# Moving the edges of an amorphous layer: phosphorus in germanium

**Student:** A phosphorus implant leaves a buried amorphous layer in germanium. If I change one thing, say the dose or the width of the damage profile, which way do the layer's edges move, and how far?

**Lecturer:** First the premises. Depth $x$ is positive into the crystal, with the surface at $x=0$. Each ion contributes damage energy $v$, spread on average as a Gaussian with centre $R_d>0$ and standard deviation $\Delta R_d$. Contributions add in proportion to the dose $Q$, with no recovery, and the surface stays in place. The energy density is then

$$\varepsilon(x)=\frac{Qv}{\sqrt{2\pi}\,\Delta R_d}\exp\!\left[-\frac{(x-R_d)^2}{2\Delta R_d^2}\right].$$

The crystal turns amorphous wherever $\varepsilon\ge E_c$.

**Student:** Part of that Gaussian lies outside the crystal. Is $v$ still the energy per ion?

**Lecturer:** By convention $v$ is the area under the whole Gaussian, including the tail at $x<0$. The crystal itself receives $v$ less that tail.

The density peaks at $R_d$, so the threshold dose follows from $\varepsilon(R_d)=E_c$:

$$Q_c=\frac{\sqrt{2\pi}\,\Delta R_d\,E_c}{v}.$$

For $Q>Q_c$, setting $\varepsilon(x)=E_c$ gives the two edges

$$x_\pm=R_d\pm h,\qquad h=\Delta R_d\sqrt{2\ln(Q/Q_c)}.$$

The upper edge reaches the surface when $h=R_d$, which happens at the dose

$$Q_s=Q_c\exp\!\left(\frac{R_d^2}{2\Delta R_d^2}\right).$$

**Student:** And the numbers?

**Lecturer:** For a model of this implant, I assume $R_d$ = 60 nm, $\Delta R_d$ = 30 nm, $v$ = 4 × 10⁴ eV and $E_c$ = 2 × 10²³ eV/cm³. The tail outside the crystal then holds 2.3 percent of $v$. The threshold is $Q_c$ = 3.76 × 10¹³ cm⁻², and the surface dose is $Q_s$ = 2.78 × 10¹⁴ cm⁻². At our reference dose of 10¹⁴ cm⁻² the layer runs from 18.0 to 102.0 nm.

## Change 1: double the dose

**Student:** Twice the energy, so twice the thickness?

**Lecturer:** Reason at the edge. Doubling $Q$ raises $\ln\varepsilon$ by $\ln 2$ at every depth, so both edges move outward. At a distance $h$ from the centre, $\ln\varepsilon$ falls with slope $h/\Delta R_d^2$. A first estimate of the step is therefore

$$\delta h\approx\frac{\Delta R_d^2}{h}\ln 2.$$

The slope steepens outward, so the true step must be smaller than this estimate.

**Student:** The estimate gives 14.9 nm. The full formula gives 12.9 nm per edge. The layer thickens from 83.9 to 109.7 nm, which is well short of double.

But if I take four times the reference dose, the upper edge comes out at -5.2 nm. A negative depth?

**Lecturer:** That dose exceeds $Q_s$, so the surface cuts the layer off. Its thickness is then $x_+$ = 125.2 nm, not $2h$.

## Change 2: raise the critical energy density

**Student:** Now return to the reference dose and raise $E_c$ to an assumed 2.5 × 10²³ eV/cm³. Do I need a new argument?

**Lecturer:** No. With the profile's shape fixed, the edges depend on $Q$, $v$ and $E_c$ through $Qv/E_c$. Raising $E_c$ by a factor acts on them like dividing the dose by that factor, so both edges move inward. The same slope estimate applies, with $\ln 2$ replaced by the logarithm of the ratio of the two $E_c$ values. Going inward the slope flattens, so this time the true step must be larger than the estimate.

**Student:** Estimate 4.79 nm, full formula 5.10 nm. Both $Q_c$ and $Q_s$ rise by the factor 1.25.

## Change 3: broaden the damage profile

**Student:** Restore $E_c$ and widen $\Delta R_d$ to an assumed 33 nm, with $R_d$ and $v$ fixed. A broader profile must make a broader layer.

**Lecturer:** Not at every dose. Broadening lowers the peak and lifts the tails. At a fixed depth,

$$\frac{\partial\ln\varepsilon}{\partial\Delta R_d}=\frac{1}{\Delta R_d}\left[\frac{(x-R_d)^2}{\Delta R_d^2}-1\right].$$

Points closer to the centre than one standard deviation lose energy density. Points farther away gain it. An edge with $h>\Delta R_d$ therefore moves outward, and one with $h<\Delta R_d$ moves inward. The dividing case $h=\Delta R_d$ corresponds to $Q=Q_c\,e^{1/2}$.

**Student:** How large is the shift?

**Lecturer:** Differentiate $h$, remembering that $Q_c$ also contains $\Delta R_d$:

$$\frac{\partial h}{\partial\Delta R_d}=\frac{2L-1}{\sqrt{2L}},\qquad L=\ln\frac{Q}{Q_c}.$$

**Student:** At the reference dose, the slope predicts a shift of 2.1 nm, and the full formula takes $h$ from 42.0 to 43.9 nm. The layer widens, as I said.

**Lecturer:** Now try 5 × 10¹³ cm⁻².

**Student:** The slope predicts -1.7 nm, and $h$ goes from 22.7 to 20.3 nm. The layer shrinks. So does the surface dose rise along with the threshold?

**Lecturer:** Apply the same rule to the surface. It lies farther from the centre than one standard deviation, both before and after the change, so it gains energy density. Hence $Q_s$ falls while $Q_c$ rises. The calculation gives $Q_c$ = 4.14 × 10¹³ cm⁻² and $Q_s$ = 2.16 × 10¹⁴ cm⁻².

Change 3, broadening the damage profile, is plotted here as the half-thickness $h$ against $\Delta R_d$ for doses of 10¹⁴ and 5 × 10¹³ cm⁻², with $v$ = 4 × 10⁴ eV and $E_c$ = 2 × 10²³ eV/cm³ held fixed. Each dose curve rises as long as it lies above the line $h=\Delta R_d$, and peaks where it meets that line. Beyond the peak, further broadening thins the layer until it vanishes at $h=0$.

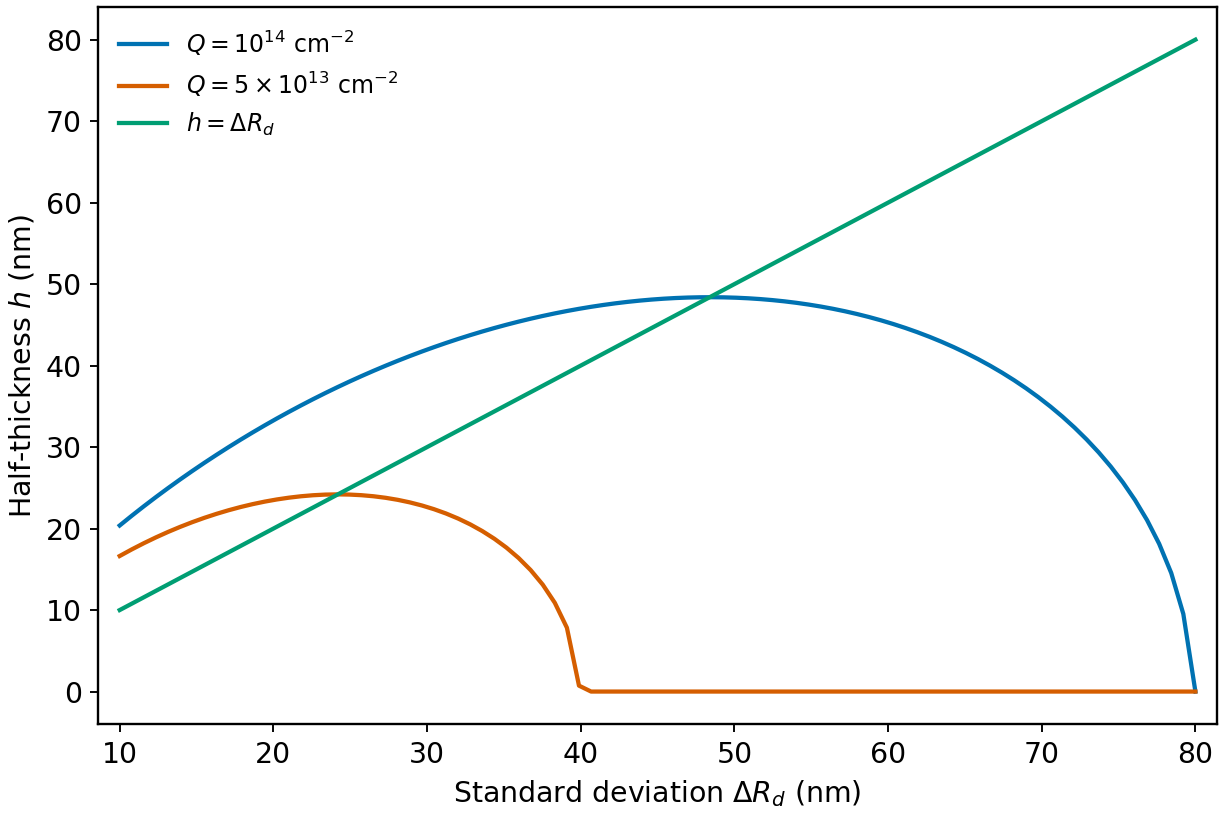

## Change 4: bring the profile closer to the surface

**Student:** Last one. Restore $\Delta R_d$ and reduce $R_d$ to an assumed 45 nm, again with $v$ fixed. Surely a shallower profile needs less dose to start amorphising?

**Lecturer:** The threshold is set by the height of the peak, and sliding the Gaussian leaves that height unchanged. So $Q_c$ stays put, and both edges shift towards the surface by the full change in $R_d$. What falls is $Q_s$, because the surface now sits higher on the flank of the profile. Its factor is

$$\frac{Q_s'}{Q_s}=\exp\!\left(\frac{R_d'^2-R_d^2}{2\Delta R_d^2}\right),$$

where primes mark the values after the change.

**Student:** That factor is 0.417, so $Q_s$ drops to 1.16 × 10¹⁴ cm⁻². The reference dose is still below it, and a crystalline skin of 3.0 nm survives.

**Lecturer:** Here are the four changes side by side, each made alone from the reference case:

| Case | $Q_c$ (cm⁻²) | $x_-$ (nm) | $x_+$ (nm) | $Q_s$ (cm⁻²) |
|---|---|---|---|---|
| Reference | 3.76 × 10¹³ | 18.0 | 102.0 | 2.78 × 10¹⁴ |
| Dose doubled | 3.76 × 10¹³ | 5.2 | 114.8 | 2.78 × 10¹⁴ |
| $E_c$ raised | 4.70 × 10¹³ | 23.1 | 96.9 | 3.47 × 10¹⁴ |
| $\Delta R_d$ raised | 4.14 × 10¹³ | 16.1 | 103.9 | 2.16 × 10¹⁴ |
| $R_d$ reduced | 3.76 × 10¹³ | 3.0 | 87.0 | 1.16 × 10¹⁴ |

**Student:** So "more damage" is too vague a guide. I have to ask whether the energy density rises or falls at the edge I am watching.

**Lecturer:** Yes. The sign of that change gives the direction, and the slope of $\ln\varepsilon$ there gives the first estimate of the distance.